A filled s shell is spherical, so it is commonly expected to drop out of the energy difference between boron's $2p_0$ and $2p_{+1}$ occupations. For exact exchange at fixed orbitals it does: the s–p exchange energy is the same for every $m$, and the required difference (dashed line, Fig. 1a) is set by the 2p electron alone. Local exchange behaves otherwise. As same-spin s density is added to an unchanged 2p orbital, the solid curve falls steadily, crosses the requirement to the right of boron and continues below it. The excess over the dashed line shrinks from about 10 mHa for the lone 2p electron to between 1 and 2 mHa at boron. LSDA's small exchange error here therefore depends on how much s density happens to be present.

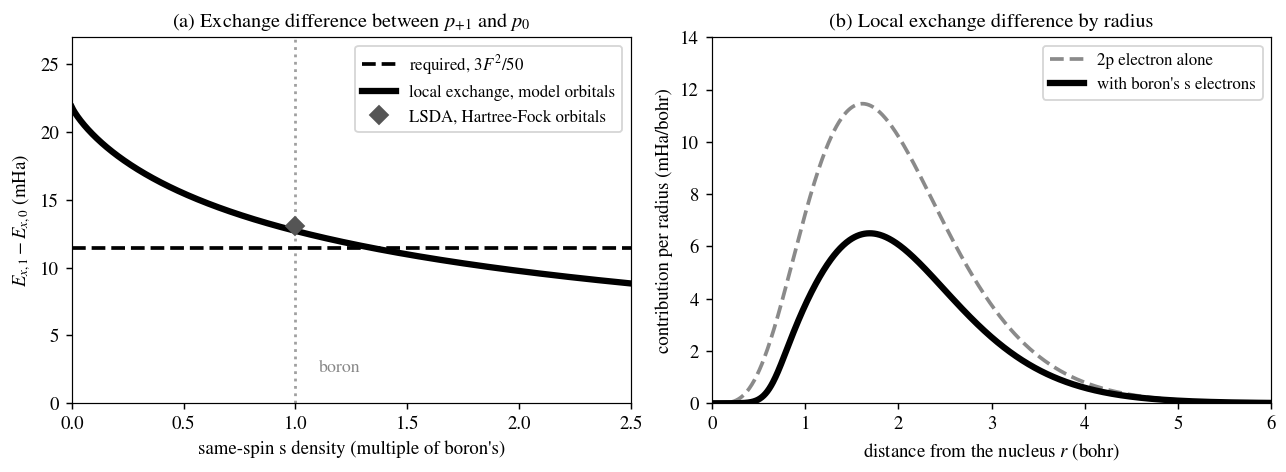

**Figure 1.** Exchange-energy difference between boron with its 2p electron in $p_{+1}$ and in $p_0$; positive values favour $p_0$. (a) Local exchange for fixed Slater-type model orbitals with scaled same-spin s density, compared with the exact-exchange requirement; $F^2$ is the quadrupole Coulomb integral of the 2p shell. Diamond: exchange-only LSDA with Hartree–Fock orbitals. (b) Radial contributions whose areas give the solid curve in (a) at abscissas 0 and 1.

The cause is the nonlinearity of the local energy density, $-Cn^{4/3}$, with $C$ a constant. To second order in the anisotropy,

$$E_{x,1}-E_{x,0}\propto\int \frac{n_p^2}{\bar n^{2/3}}\,d^3r,$$

where $n_p$ and $\bar n$ are the spherically averaged 2p and total same-spin densities. Spherical charge thus dilutes the 2p signal. Raising the ratio of the dashed to the solid maximum in Fig. 1b to the power $3/2$ gives a rough estimate of $\bar n/n_p$ there: slightly more than two. At that radius the 1s density is negligible, so the diluting charge is the 2s electron, about as dense as the 2p electron itself.